## Hopf index of a twisted skyrmion ring

**Setup.** A skyrmion tube of radius $a$ is closed into a planar ring of radius $R_0>a$. Let $\varphi$ be the azimuth about the $z$ axis, and let $(s,\chi)$ be polar coordinates about the core circle: $R=R_0+s\cos\chi$, $z=-s\sin\chi$. Then $(s,\chi,\varphi)$ is right-handed with $dV=sR\,ds\,d\chi\,d\varphi$. The unit magnetization $\mathbf n$ is smooth and has polar angle $\Theta(s)$ and azimuth

$$\Phi=Q\chi+N\varphi .$$

Here $\Theta(0)=0$, $\Theta$ increases strictly for $0<s<a$, and $\Theta=\pi$ for $s\ge a$. The helicity turns by $2\pi N$ around the ring. The emergent field, normalized to carry flux $Q$ along the tube, is

$$\mathbf F=\frac{1}{4\pi}\sin\Theta\,\nabla\Theta\times\nabla\Phi .$$

The Hopf index is the Whitehead integral $H=\int\mathbf A\cdot\mathbf F\,dV$, with $\nabla\times\mathbf A=\mathbf F$ everywhere. The example has $Q=$ 2 and $N=$ 1.

## Wrong attempt

*This derivation is wrong.* Choose the potential that vanishes outside the tube:

$$\mathbf A_{\rm w}=-\frac{1+\cos\Theta}{4\pi}\,\nabla\Phi .$$

Its curl gives $\mathbf F$. Since $\nabla\Phi\cdot(\nabla\Theta\times\nabla\Phi)=0$, the integrand vanishes and $H=0$. **Wrong answer: 0.**

## The symptom

By Whitehead's theorem, $H$ equals the linking number of any two distinct regular preimages, oriented along $\mathbf F$. In the example, since $\Theta$ increases strictly, a regular preimage in $0<s<a$ is a single curve of constant $s$ and constant $2\chi+\varphi$ (mod $2\pi$). It closes after $\varphi$ has grown by $4\pi$ and $\chi$ has fallen by $2\pi$.

Take two such preimages with different $s$. The inner one runs twice around the ring, and the outer one winds once, backwards, around the inner torus. The inner one can be shrunk onto the core circle without crossing the outer one, so their linking number is the product of these two signed winding numbers, −2, which contradicts zero.

## The faulty line

The faulty line is "Its curl gives $\mathbf F$". At the core $1+\cos\Theta=2$, so the circulation of $\mathbf A_{\rm w}$ around a shrinking loop in $\chi$ tends to $-Q$ instead of zero. The potential has a singular string on the core circle, carrying flux $-Q$ that $\mathbf F$ does not contain.

The circulation of $\mathbf A_{\rm w}$ around a loop in $\chi$ at fixed $\varphi$ is plotted against the loop radius $s/a$, together with the flux of $\mathbf F$ through the loop, for $Q=$ 2 and the assumed profile $\Theta=\pi(s/a)^2$. Stokes' theorem would make the two curves coincide if $\mathbf A_{\rm w}$ were regular at the core. Instead the circulation lies below the flux by the same amount $Q$ at every radius, however small the loop.

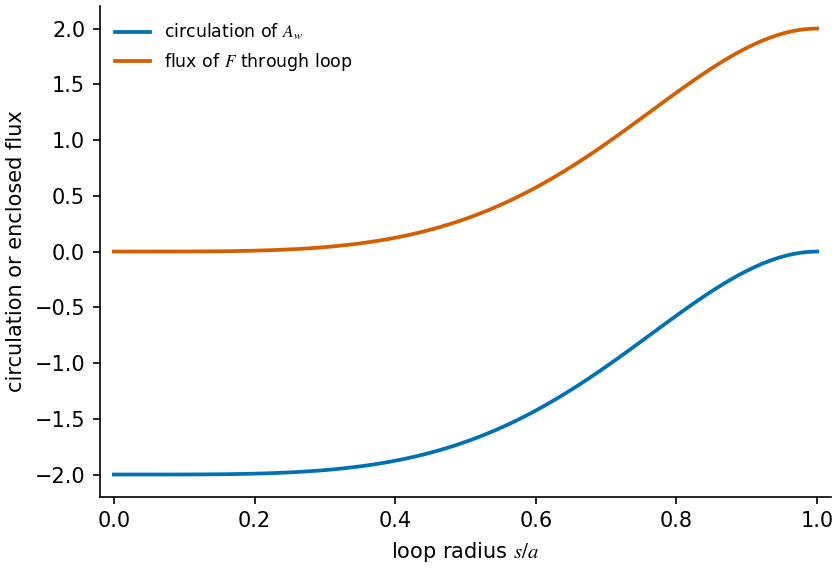

## Mended derivation

Give each angle its own constant:

$$\mathbf A=\frac{1}{4\pi}\big[(1-\cos\Theta)\,Q\nabla\chi-(1+\cos\Theta)\,N\nabla\varphi\big].$$

- At the core, $1-\cos\Theta$ vanishes as $s^2$ or faster, which removes the singularity of $|\nabla\chi|=1/s$.
- On the $z$ axis, $1+\cos\Theta=0$ removes the $\nabla\varphi$ term, and $|\nabla\chi|\le 1/R_0$ stays bounded.

No string remains, so $\nabla\times\mathbf A=\mathbf F$ everywhere. With $\nabla s\cdot(\nabla\chi\times\nabla\varphi)=1/(sR)$,

$$\mathbf A\cdot\mathbf F=-\frac{QN}{16\pi^2}\,\frac{\Theta'\sin\Theta}{sR}\,\big[(1-\cos\Theta)+(1+\cos\Theta)\big].$$

The bracket is 2, the two angles give $4\pi^2$, and $\int_0^\pi\sin\Theta\,d\Theta=2$. Hence

$$\boxed{H=-QN,\qquad |H|=|QN|}$$

The sign belongs to the orientation stated above. For the example, $H=$ −2, in agreement with the linking number.

## Size of the error

The two potentials differ by a multivalued gauge term:

$$\mathbf A_{\rm w}-\mathbf A=-\frac{Q}{2\pi}\nabla\chi,\qquad -\frac{Q}{2\pi}\int\nabla\chi\cdot\mathbf F\,dV=QN .$$

The string therefore adds 2 to the correct index −2 and cancels it completely.